# Third-moment sum rule in a doped semiconductor: what happens when I change the doping, permittivity, mass or spin?

I model the conduction electrons of an n-doped semiconductor as a uniform three-dimensional fluid at zero temperature. There is one isotropic parabolic band, both spin states are equally occupied, and the donors are smeared into a neutralising background. The assumed parameters of the model are an effective mass $m$ of 0.1 electron masses and a frequency-independent relative permittivity $\varepsilon$ = 12. The electron density is $n$ = 10¹⁹ cm⁻³, and I probe at wave number $q$ = 0.2 nm⁻¹.

From the moments of the dynamic structure factor I form a frequency $W$:

$$M_s=\int_0^\infty\omega^s S(q,\omega)\,d\omega,\qquad W^2=\frac{M_3}{M_1}.$$

I understand that $M_3$ also fixes the high-frequency local-field factor $G_\infty$. What happens to $W$ and $G_\infty$ if I make the following changes, one at a time?

1. Double the density.
2. Double the permittivity.
3. Double the mass.
4. Align all the spins.
5. Double the wave number.

Can I get the signs and rough sizes by reasoning? Case 4 puzzles me: parallel spins avoid each other, which should lower $W$, but they also have more kinetic energy, which should raise it.

---

## Answer

The sum rule splits $W^2$ into four terms, each with its own scaling. To first order in the interaction, $W$ rises in your cases 1, 4 and 5 and falls in cases 2 and 3. The factor $G_\infty$ falls in case 1, stays the same in cases 2 and 3, and rises in cases 4 and 5.

### The sum rule

Take $N$ electrons in a periodic box of volume $V$, with $n=N/V$, and use SI units. In terms of the field operators $\psi_\sigma$, the Hamiltonian is $H=H_0+U$ with

$$H_0=-\frac{\hbar^2}{2m}\sum_\sigma\int\psi_\sigma^\dagger\nabla^2\psi_\sigma\,d^3r,$$

$$U=\frac12\sum_{\sigma\sigma'}\iint v(\mathbf r-\mathbf r')\,\psi_\sigma^\dagger(\mathbf r)\psi_{\sigma'}^\dagger(\mathbf r')\psi_{\sigma'}(\mathbf r')\psi_\sigma(\mathbf r)\,d^3r\,d^3r'.$$

The Fourier components of $v$ are $v_k=e^2/(\varepsilon\varepsilon_0k^2)$, and the background cancels the one with $k=0$. Put $\mathbf q$ along $z$, and let $a_{\mathbf p\sigma}$ annihilate a plane wave of wave vector $\mathbf p$. The operator that creates a density wave is

$$A=\sum_\sigma\int\psi_\sigma^\dagger e^{iqz}\psi_\sigma\,d^3r=\sum_{\mathbf p\sigma}a^\dagger_{\mathbf p+\mathbf q,\sigma}a_{\mathbf p\sigma},$$

and I normalise the structure factor to the whole system:

$$S(q,\omega)=\sum_f|\langle f|A|0\rangle|^2\,\delta\!\left(\omega-\frac{E_f-E_0}{\hbar}\right).$$

Here $|0\rangle$ is the ground state at given spin populations, which both $H$ and $A$ conserve. I take it to be homogeneous and isotropic, so that $\mathbf q$ and $-\mathbf q$ give the same $S$. With $B=[H,A]$, inserting a complete set of eigenstates gives

$$2\hbar M_1=\langle[A^\dagger,B]\rangle,\qquad 2\hbar^3M_3=\langle[B^\dagger,[H,B]]\rangle.$$

Both $U$ and $A$ are functions of the particle positions, so they commute, and

$$B=\hbar\sum_{\mathbf p\sigma}(\omega_0+u)\,a^\dagger_{\mathbf p+\mathbf q,\sigma}a_{\mathbf p\sigma},\qquad \omega_0=\frac{\hbar q^2}{2m},\quad u=\frac{\hbar qp_z}{m}.$$

**Kinetic part.** Each commutator with $H_0$ supplies a factor $\hbar(\omega_0+u)$. The outer commutator leaves the difference of mean occupations $n_{\mathbf p\sigma}-n_{\mathbf p+\mathbf q,\sigma}$. Shifting $\mathbf p$ in the second term gives $M_1=N\omega_0$ and

$$M_3^{\rm kin}=\frac12\sum_{\mathbf p\sigma}n_{\mathbf p\sigma}\left[(\omega_0+u)^3+(\omega_0-u)^3\right]=N\omega_0\left(\omega_0^2+3\langle u^2\rangle\right).$$

Isotropy makes $3\langle u^2\rangle=4\omega_0\langle T\rangle/\hbar$, where $\langle T\rangle$ is the kinetic energy per particle in the interacting state.

**Interaction part.** On $N$-particle wave functions, $B=\hbar\sum_je^{iqz_j}[\omega_0-i(\hbar q/m)\partial_j]$ with $\partial_j=\partial/\partial z_j$. Therefore

$$[B^\dagger,[U,B]]=\left(\frac{\hbar^2q}{m}\right)^2\sum_{j,l}e^{-iqz_l}\,\partial_l\!\left(e^{iqz_j}\partial_jU\right).$$

The term in which $\partial_l$ acts on the exponential is proportional to the total internal force, which is zero. The remaining sum is $\sum_{j\ne l}[1-\cos q(z_j-z_l)]\,\partial_z^2v(\mathbf r_j-\mathbf r_l)$. Its average involves the pair distribution $g$, defined by

$$n^2g(r)=\sum_{\sigma\sigma'}\langle\psi_\sigma^\dagger(\mathbf r)\psi_{\sigma'}^\dagger(0)\psi_{\sigma'}(0)\psi_\sigma(\mathbf r)\rangle.$$

Adding the two parts gives the third-moment sum rule:

$$\boxed{M_3=N\omega_0\left[\omega_0^2+\frac{4\omega_0\langle T\rangle}{\hbar}+\frac nm\int g(r)\,(1-\cos\mathbf q\cdot\mathbf r)\,(\hat{\mathbf q}\cdot\nabla)^2v\,d^3r\right]}$$

The square bracket is $W^2$.

### The link to the local-field factor

Write $g=1-(1-g)$. The uniform part contributes $nq^2v_q/m=\omega_p^2$ to the bracket, where $\omega_p^2=ne^2/(\varepsilon\varepsilon_0m)$ defines the plasma frequency.

For the hole $1-g$, let $V\to\infty$ at fixed $n$, so that $v=e^2/(4\pi\varepsilon\varepsilon_0r)$. Away from the origin, $\partial_z^2(1/r)=2P_2(\cos\theta)/r^3$, with $P_2$ the Legendre polynomial. The delta function at the origin drops out because $1-\cos qz$ vanishes there. The angular average of $P_2(\cos\theta)(1-\cos qz)$ is the spherical Bessel function $j_2(qr)$. Hence

$$W^2=\omega_0^2+\frac{4\omega_0\langle T\rangle}{\hbar}+\omega_p^2(1-G_h),\qquad G_h=2\int_0^\infty[1-g(r)]\,\frac{j_2(qr)}{r}\,dr.$$

The response of the density to a perturbing potential energy is

$$\chi(q,\omega)=\frac{2}{\hbar V}\int_0^\infty\frac{\omega'S(q,\omega')}{\omega^2-\omega'^2}\,d\omega'.$$

For finite $M_3$ and large imaginary $\omega$, expanding the denominator gives $1/\chi=(m/nq^2)(\omega^2-W^2)$, up to terms that vanish in the limit.

Define the local-field factor $G(q,\omega)$ by $1/\chi=1/\chi_0-v_q(1-G)$. Here $\chi_0$ belongs to the ideal gas of the same density and spin populations, with kinetic energy $T_0$ per particle. Subtracting the expansions of $1/\chi$ and $1/\chi_0$ gives the high-frequency limit

$$G_\infty=G_h-\frac{4\omega_0\,(\langle T\rangle-T_0)}{\hbar\,\omega_p^2}.$$

### The four terms

My further premise is to keep $W^2$ to first order in the interaction, and all predictions below belong to that order. The first-order correction to the state is orthogonal to the Fermi sea, which is an eigenstate of $H_0$, so $\langle T\rangle-T_0$ has no first-order term. The function $g$ already multiplies $v$, so it takes its ideal-gas form. Thus $G_\infty=G_h$, which I now call $G$.

Let $\nu$ spin states be equally occupied, with $\nu=2$ in your starting state and $\nu=1$ for aligned spins. Then

$$k_F=\left(\frac{6\pi^2n}{\nu}\right)^{1/3},\qquad T_0=\frac{3\hbar^2k_F^2}{10m}.$$

Summing plane waves over the Fermi sphere gives $\langle\psi_\sigma^\dagger(\mathbf r)\psi_\sigma(0)\rangle=(n/\nu)\,3j_1(y)/y$ for each occupied spin state, with $y=k_Fr$. Wick's theorem then gives the exchange hole, and with it $G$:

$$1-g=\frac1\nu\left[\frac{3j_1(y)}{y}\right]^2,\qquad G=\frac2\nu\int_0^\infty\left[\frac{3j_1(y)}{y}\right]^2 j_2\!\left(\frac{qy}{k_F}\right)\frac{dy}{y}.\tag{1}$$

The hole has depth $1/\nu$ and a radius proportional to $1/k_F$. To estimate its effect, use

$$j_2(z)=\frac{z^2}{16}\int_{-1}^1(1-\mu^2)^2\cos(z\mu)\,d\mu\le\frac{z^2}{15},$$

where the bound is also the leading term at small $z$. Since $\int_0^\infty j_1^2(y)\,dy/y=1/4$, equation (1) yields

$$G\le G_{\rm est}=\frac{3}{10\nu}\frac{q^2}{k_F^2},\tag{2}$$

and $G/G_{\rm est}\to1$ as $q/k_F\to0$.

Now write $W^2=R+K+P-X$. The table gives the scaling of each term, using (2) for $X$, and its size at your starting point, using (1).

| Term | Scales as | Size relative to $W^2$ |
|---|---|---|
| Recoil, $R=\omega_0^2$ | $q^4/m^2$ | 1.3 % |
| Fermi motion, $K=4\omega_0T_0/\hbar$ | $q^2(n/\nu)^{2/3}/m^2$ | 34.8 % |
| Mean field, $P=\omega_p^2$ | $n/(\varepsilon m)$ | 64.7 % |
| Exchange hole, $X=\omega_p^2G$ (subtracted) | $q^2(n/\nu)^{1/3}/(\varepsilon m)$ | 0.8 % |

The two terms proportional to $q^2$ have the ratio

$$\lambda=\frac{\omega_p^2G_{\rm est}}{K}=\frac{1}{3\pi k_Fa},\qquad a=\frac{4\pi\varepsilon\varepsilon_0\hbar^2}{me^2}.$$

Your model has $k_F$ = 0.667 nm⁻¹ and $a$ = 6.35 nm, so $q/k_F$ = 0.300 and $\lambda$ = 0.0251. The estimates below rescale the terms of $W_{\rm est}^2=R+K+P-\lambda K$.

### Predictions by reasoning

**1. Double the density.** The mean field $P$ doubles. The combination $K(1-\lambda)$ also grows, because $K$ gains a factor $2^{2/3}$ while $\lambda$ falls. So $W$ rises, by an estimated 36.0 %. The hole keeps its depth but shrinks, so it samples smaller values of $1-\cos qz$. By (2), $G$ falls by the factor $2^{-2/3}$.

**2. Double the permittivity.** The Fermi sea is unchanged, and so are $R$, $K$ and $G$. The interaction contribution $P-X=P(1-G)$ is positive and is halved. So $W$ falls, by an estimated 17.5 %.

**3. Double the mass.** The Fermi wave number and the hole contain no mass, so $G$ is unchanged. The sum $R+K$ is divided by four and $P-X$ by two. Both are positive, so $W$ is multiplied by a factor between $1/2$ and $1/\sqrt2$. The estimated fall is 36.0 %.

**4. Align the spins.** The density is fixed, so $P$ is unchanged, as is $R$. The Fermi wave number gains a factor $2^{1/3}$. The hole becomes twice as deep and is narrower by that same factor, so $G$ gains $2\cdot2^{-2/3}=2^{1/3}$. Meanwhile $K$ gains $2^{2/3}$. The two effects you describe combine to

$$\Delta W_{\rm est}^2=(2^{2/3}-1)K-(2^{1/3}-1)\lambda K=(2^{1/3}-1)\,(1+2^{1/3}-\lambda)\,K,$$

with $K$ and $\lambda$ taken before the change. Your $\lambda$ is below $1+2^{1/3}$, so the kinetic energy wins. The estimated rise of $W$ is 9.7 %.

**5. Double the wave number.** The mean field is unchanged, $R$ gains a factor 16, and the positive combination $K(1-\lambda)$ gains a factor 4. So $W$ rises, by an estimated 48.9 %, and (2) predicts that $G$ quadruples.

### Predictions by calculation

Now evaluate the integral (1) for each case and insert it in $W^2=R+K+P(1-G)$. Changes and ratios refer to the starting point.

| Case | $\hbar W$ (meV) | Change of $W$ | $G$ | Ratio of $G$, calculated | Ratio of $G$, from (2) |
|---|---|---|---|---|---|
| Start | 133 | 0 | 0.0130 | 1 | 1 |
| $n\to2n$ | 181 | +36.0 % | 0.00828 | 0.638 | 0.630 |
| $\varepsilon\to2\varepsilon$ | 110 | −17.5 % | 0.0130 | 1 | 1 |
| $m\to2m$ | 85.3 | −36.0 % | 0.0130 | 1 | 1 |
| Spins aligned | 146 | +9.7 % | 0.0166 | 1.28 | 1.26 |
| $q\to2q$ | 199 | +49.0 % | 0.0475 | 3.66 | 4 |

Every sign agrees with the reasoning, and $W_{\rm est}$ is within 1 % of $W$ in all six rows. In the last row $G$ grows by less than a factor 4, because $G/G_{\rm est}$ drops from 0.961 to 0.879 when $q$ is doubled.

Do the signs depend on the wave number at which you probe? The plot shows $\hbar W_{\rm est}$ against $q$ for your starting parameters and for cases 1 to 4, each with the other parameters held fixed; case 5 is the step along the starting curve from one vertical line to the other. No curve crosses the starting one, so the signs hold over the range shown, but the sizes change: as $q\to0$ only the mean field survives, so aligning the spins has no effect and doubling the mass lowers $W$ just as much as doubling the permittivity.

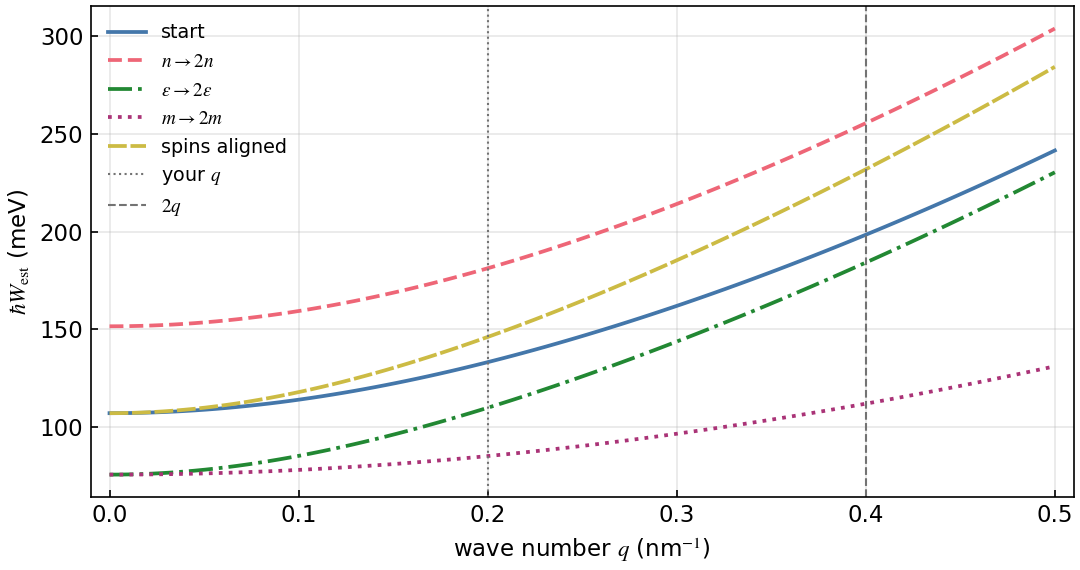

For the spin case, the added Fermi motion raises $W^2$ by 20.5 % of its starting value. The deeper hole takes back 0.23 % of that starting value.

Cases 1 and 4 are linked. They have the same $k_F$, and hence the same $K$. Case 1 has twice the $\omega_p^2$ of case 4 and half its $G$, so they also have the same $X$. At this order and at every $q$, therefore,

$$W^2_{\text{doubled density}}-W^2_{\text{aligned spins}}=\omega_p^2,$$

where $\omega_p$ is the starting plasma frequency, with $\hbar\omega_p$ = 107 meV.

Finally, the response of the hole term depends on the wave number at which you probe. Substituting $z=qr$ in $G_h$ and using $\int_0^\infty j_2(z)\,dz/z=1/3$ gives

$$\lim_{q\to\infty}G_h=\frac23\,[1-g(0)]=\frac{2}{3\nu},$$

where the last form uses the exchange hole of (1). This limit depends on the depth of the hole and not on its radius. Doubling the density thus multiplies $G_h$ by $2^{-2/3}$ at long wavelength and leaves it unchanged at short wavelength. Aligning the spins multiplies it by $2^{1/3}$ at long wavelength and by 2 at short wavelength.